## Inferring the coupling of two intersubband transitions

### The problem

A model semiconductor quantum well holds electrons in its lowest subband, labelled 0. Two dipole-allowed transitions, $0\to1$ and $0\to2$, are retained. The well has no mirror symmetry, so parity forbids neither. The aim is to find the matrix elements that turn its Kohn–Sham transitions into the resonances of the interacting system.

All values below were made for this exercise and rounded as data are. A ground-state Kohn–Sham calculation supplies the first column, which is treated as free of error. An absorption measurement supplies the second, with independent standard errors.

| Quantity | Kohn–Sham | Measured |
|---|---|---|
| lower transition energy (meV) | $w_1=$ 100 | $\omega_1=$ 121.2 ± 0.2 |
| upper transition energy (meV) | $w_2=$ 180 | $\omega_2=$ 191.9 ± 0.2 |
| strength ratio, upper to lower | $r=$ 0.150 | $\rho=$ 0.225 ± 0.010 |

Here $\rho$ is the ratio of the absorption areas, integrated over photon energy. Three numbers are sought: the diagonal elements $K_{11}$ and $K_{22}$ and the coupling $K_{12}$.

### The response equation

Frequencies are written as energies, so that $\omega$ stands for $\hbar\omega$. The premises are:

- The subbands are parallel, and the driving field is uniform in the plane of the well.
- The subband functions $\varphi_q(z)$ are real, and all $N$ electrons per unit area, with both spins equally occupied, are in subband 0.
- The response kernel is real, symmetric and independent of frequency.

Let $\Phi_q=\varphi_0\varphi_q$. First-order perturbation theory gives the Kohn–Sham density response to a potential $\delta v$,

$$\delta n(z)=\sum_q c_q\Phi_q(z),\qquad c_q=\frac{2Nw_q}{\omega^2-w_q^2}\int\Phi_q\,\delta v\,dz .$$

The potential is the sum of an external part $v_0z$ and the induced part $\int f(z,z')\,\delta n(z')\,dz'$. Define

$$K_{qp}=\frac N2\iint\Phi_q(z)f(z,z')\Phi_p(z')\,dz\,dz',\qquad d_q=\int z\,\Phi_q\,dz .$$

With $c_q=\sqrt{w_q}\,F_q$ and $b_q=\sqrt{w_q}\,d_q$, the response equation becomes

$$\sum_p(\omega^2\delta_{qp}-\Omega_{qp})F_p=2Nv_0b_q,\qquad
\Omega_{qp}=w_q^2\delta_{qp}+4\sqrt{w_qw_p}\,K_{qp}.$$

This is Casida's equation in the convention where $K$ carries the factor $N/2$. Without a driving field it is an eigenvalue problem, with eigenvalues $\omega_n^2$ and orthonormal eigenvectors $F^{(n)}$.

The induced dipole follows by expanding in these eigenvectors:

$$\int z\,\delta n\,dz=2Nv_0\sum_n\frac{\left(\sum_q b_qF_q^{(n)}\right)^2}{\omega^2-\omega_n^2}.$$

The absorbed power at fixed field amplitude is proportional to $\omega$ times the absorptive part of this response. The pole at $\omega_n$ contributes a factor $1/(2\omega_n)$ to that part, which the prefactor $\omega$ cancels up to the number 2. Each absorption area is therefore proportional to

$$f_n=\left(\sum_q b_qF_q^{(n)}\right)^2 .$$

A common constant has been dropped from $f_n$, since the ratio alone is needed. For vanishing $K$ the strengths are $f_q^{\rm s}=b_q^2$, so $r=(b_2/b_1)^2$.

The sign of each $\varphi_q$ is free. It is fixed here by $b_1>0$ and $b_2>0$, and this convention gives the sign of $K_{12}$ a meaning.

### What perturbation theory says about the data

The *small-matrix approximation* keeps the diagonal of $\Omega$ and gives $\omega_q^2=w_q^2+4w_qK_{qq}$. To go beyond it, treat all of $K$ as small compared with the spacing of the nondegenerate $w_q$. Ordinary perturbation theory for the symmetric matrix $\Omega$ gives, through second order,

$$\omega_q^2=w_q^2+4w_qK_{qq}+16\sum_{p\ne q}\frac{w_qw_pK_{qp}^2}{w_q^2-w_p^2}+\dots$$

The eigenvector already changes at first order. For $p\ne q$,

$$F_p^{(q)}=\frac{4\sqrt{w_qw_p}\,K_{qp}}{w_q^2-w_p^2}+\dots,$$

while $F_q^{(q)}=1$ up to second-order terms. Inserting this in the strength gives

$$\frac{f_q}{f_q^{\rm s}}=1+8\sum_{p\ne q}\frac{b_p}{b_q}\,\frac{\sqrt{w_qw_p}\,K_{qp}}{w_q^2-w_p^2}+\dots$$

Thus the coupling enters the energies at second order and the strengths at first order. For the two transitions, dividing the upper strength by the lower one yields

$$\rho=r+\frac{8\sqrt{w_1w_2}\,\sqrt r\,(1+r)}{w_2^2-w_1^2}\,K_{12}+\dots$$

The measured ratio exceeds $r$, so this expansion points to a positive coupling. Solved for $K_{12}$ with the higher terms dropped, it gives a first estimate of 3.51 meV.

### Inversion without the expansion

Two transitions allow an inversion that does not assume weak coupling. Write the eigenvectors as

$$F^{(1)}=(\cos\theta,\ \sin\theta),\qquad F^{(2)}=(-\sin\theta,\ \cos\theta).$$

With $D=\omega_2^2-\omega_1^2$, rebuilding $\Omega$ from its eigenvalues and eigenvectors gives

$$\begin{aligned}
\Omega_{11}&=\omega_1^2\cos^2\theta+\omega_2^2\sin^2\theta,\\
\Omega_{22}&=\omega_1^2\sin^2\theta+\omega_2^2\cos^2\theta,\\
\Omega_{12}&=-\tfrac12D\sin2\theta .
\end{aligned}$$

The strengths fix the angle. Let $\alpha=\arctan\sqrt r$, so that $(b_1,b_2)$ is proportional to $(\cos\alpha,\sin\alpha)$. Its projections on the two eigenvectors are proportional to $\cos(\alpha-\theta)$ and $\sin(\alpha-\theta)$. Hence

$$\rho=\tan^2(\alpha-\theta),\qquad \theta=\alpha\mp\beta,\qquad \beta=\arctan\sqrt\rho .$$

Apart from a shift of $\theta$ by $\pi$, which reverses both eigenvectors and leaves $\Omega$ unchanged, these are two solutions. Both reproduce all three data. A further physical condition must choose between them.

### Choosing the solution

Assume now that the response kernel is the Hartree kernel, as in the random-phase approximation, with a uniform background permittivity $\varepsilon$. For a density that varies along $z$ and has zero total charge,

$$f(z,z')=-\frac{e^2}{2\varepsilon}|z-z'| .$$

Orthogonality of the subbands makes $\int\Phi_q\,dz=0$. The function $P_q(z)=\int_{-\infty}^z\Phi_q(z')\,dz'$ then vanishes on both sides of the well, and two integrations by parts give

$$K_{qp}=\frac{e^2N}{2\varepsilon}\int P_qP_p\,dz .$$

Both diagonal elements are therefore positive. The Cauchy–Schwarz inequality adds $K_{12}^2\le K_{11}K_{22}$.

The solution $\theta=\alpha+\beta$ gives $K_{22}=$ -10.06 meV and is ruled out. Its $K_{22}$ rises with $\omega_1$ and $\omega_2$ and falls with $\rho$, because $\alpha+\beta$ lies between 0 and $\pi/2$. Shifting every datum by one standard error in the direction that raises $K_{22}$ still leaves -9.70 meV, so the rejection survives such errors.

The other solution has $\theta=\alpha-\beta=$ −0.0734 rad. The matrix elements follow from

$$K_{11}=\frac{\Omega_{11}-w_1^2}{4w_1},\qquad
K_{22}=\frac{\Omega_{22}-w_2^2}{4w_2},\qquad
K_{12}=\frac{D\sin2(\beta-\alpha)}{8\sqrt{w_1w_2}} .$$

They are $K_{11}=$ 12.02 meV, $K_{22}=$ 5.98 meV and $K_{12}=$ 3.02 meV. Both diagonal elements are positive, and the Cauchy–Schwarz condition is met.

### How errors in the data carry through

For small errors the changes are linear. Differentiating the angle gives

$$\delta\theta=-\delta\beta=-\frac{\delta\rho}{2\sqrt\rho\,(1+\rho)} .$$

Differentiating the matrix elements gives

$$\begin{aligned}
4w_1\,\delta K_{11}&=2\omega_1\cos^2\theta\,\delta\omega_1+2\omega_2\sin^2\theta\,\delta\omega_2+D\sin2\theta\,\delta\theta,\\
4w_2\,\delta K_{22}&=2\omega_1\sin^2\theta\,\delta\omega_1+2\omega_2\cos^2\theta\,\delta\omega_2-D\sin2\theta\,\delta\theta,\\
4\sqrt{w_1w_2}\,\delta K_{12}&=\sin2\theta\,(\omega_1\delta\omega_1-\omega_2\delta\omega_2)-D\cos2\theta\,\delta\theta .
\end{aligned}$$

Since the three data errors are independent, their contributions to each element add in quadrature. The table lists the magnitudes of the contributions, all in meV.

| Element | Value | from $\omega_1$ | from $\omega_2$ | from $\rho$ | Standard error |
|---|---|---|---|---|---|
| $K_{11}$ | 12.02 | 0.1205 | 0.0010 | 0.0697 | 0.14 |
| $K_{22}$ | 5.98 | 0.0004 | 0.1060 | 0.0387 | 0.11 |
| $K_{12}$ | 3.02 | 0.0066 | 0.0105 | 0.3511 | 0.35 |

The strength ratio dominates the error of the coupling. The linear step can be checked there: repeating the full inversion at $\rho$ plus and minus its standard error and halving the difference gives 0.351 meV, against 0.351 meV from the derivative.

The inferred elements share the same data, so their errors are correlated. The covariance of two elements is the sum of the products of their signed contributions. Division by the two standard errors gives a correlation coefficient of 0.48 between $K_{11}$ and $K_{12}$, and of -0.31 between $K_{22}$ and $K_{12}$. A prediction that uses several elements must retain these covariances.

### Why the strengths determine the coupling

Suppose that $K_{11}$ and $K_{22}$ were known without error. The coupling could then be found from $\omega_1$ alone or from $\rho$ alone, once its sign was known. The two sensitivities show which datum is better.

For a normalised eigenvector, the derivative of an eigenvalue is the expectation value of the derivative of the matrix. This gives

$$\frac{\partial\omega_1}{\partial K_{12}}=\frac{2\sqrt{w_1w_2}\,\sin2\theta}{\omega_1}.$$

For the strength ratio, start from $\tan2\theta=2\Omega_{12}/(\Omega_{11}-\Omega_{22})$. At fixed diagonal elements, $\partial\theta/\partial\Omega_{12}=-\cos2\theta/D$, and so

$$\frac{\partial\rho}{\partial K_{12}}=\frac{8\sqrt{w_1w_2}\,\sqrt\rho\,(1+\rho)\cos2\theta}{D}.$$

As the coupling tends to zero, $\theta$ tends to zero. The first derivative then vanishes, while the second stays finite for $r>0$. This is the difference between a second-order and a first-order correction, expressed as a difference in information.

The vanishing of the first derivative and the finite value of the second at zero coupling appear when $\omega_1$ and $\rho$ are calculated as functions of $K_{12}$ and their deviations from the measured values are plotted in units of the standard errors. The diagonal elements are held at $K_{11}=$ 12.02 meV and $K_{22}=$ 5.98 meV, with the Kohn–Sham data as in the table. The curve for $\omega_1$ is flat at $K_{12}=0$ and the same for both signs of the coupling, whereas that for $\rho$ rises through this point and meets the measured value only at the inferred coupling.

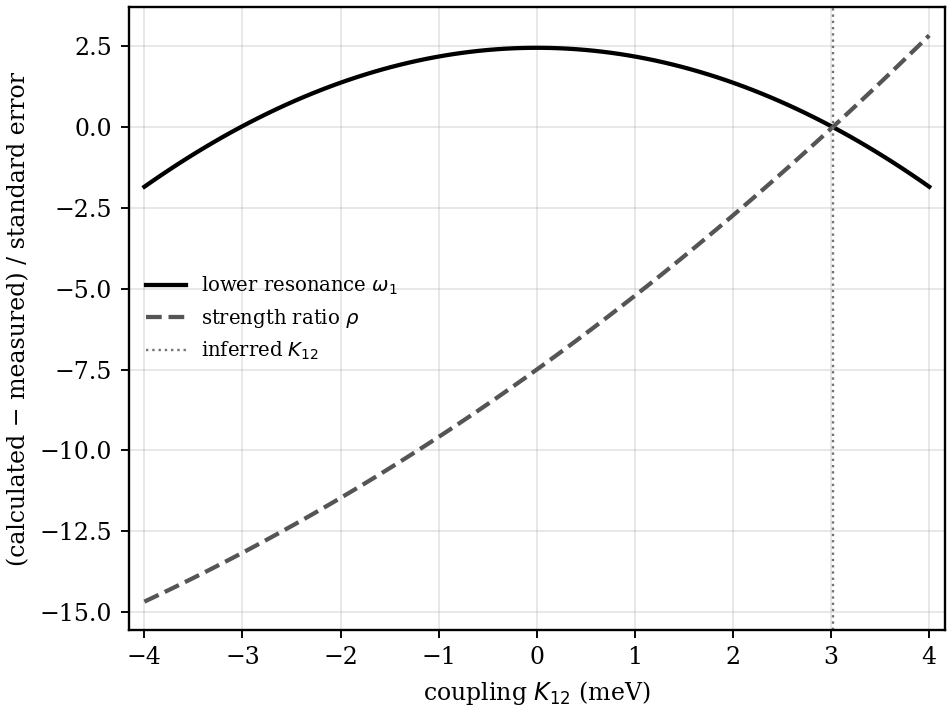

Dividing each data error by the magnitude of its sensitivity gives the error of the coupling. The result is 0.62 meV from $\omega_1$ and 0.36 meV from $\rho$. With these data the strength ratio is the better source, even when the diagonal elements are granted to the energy measurement.

### What the small-matrix approximation would have inferred

Ignoring the coupling and fitting the energies alone gives

$$K_{qq}^{\rm SMA}=\frac{\omega_q^2-w_q^2}{4w_q},$$

that is, 11.72 meV for the lower transition and 6.15 meV for the upper one. Compared with the full inversion, the first is too small and the second too large:

$$K_{11}^{\rm SMA}-K_{11}=-\frac{D\sin^2\theta}{4w_1},\qquad
K_{22}^{\rm SMA}-K_{22}=\frac{D\sin^2\theta}{4w_2}.$$

Both biases are of second order in $\theta$, and here each exceeds the standard error of the corresponding element. The approximation fits both energies perfectly, yet it predicts $\rho=r$. The misfit in the strengths reveals the coupling that the energies conceal.

The inferred elements also show the two orders at work in the forward direction. The diagonal part alone puts the lower resonance at 121.69 meV. Adding the second-order coupling term gives 121.21 meV, beside the measured 121.2 meV. The coupling thus lowers this resonance by the fraction 0.0040 of its diagonal value, while it multiplies the strength ratio by 1.50.

The first-order estimate of the coupling, by contrast, exceeds the result of the full inversion by 0.50 meV, more than the standard error of $K_{12}$. For these data the first-order formula identifies the sign of the coupling, and the full inversion is needed for its size.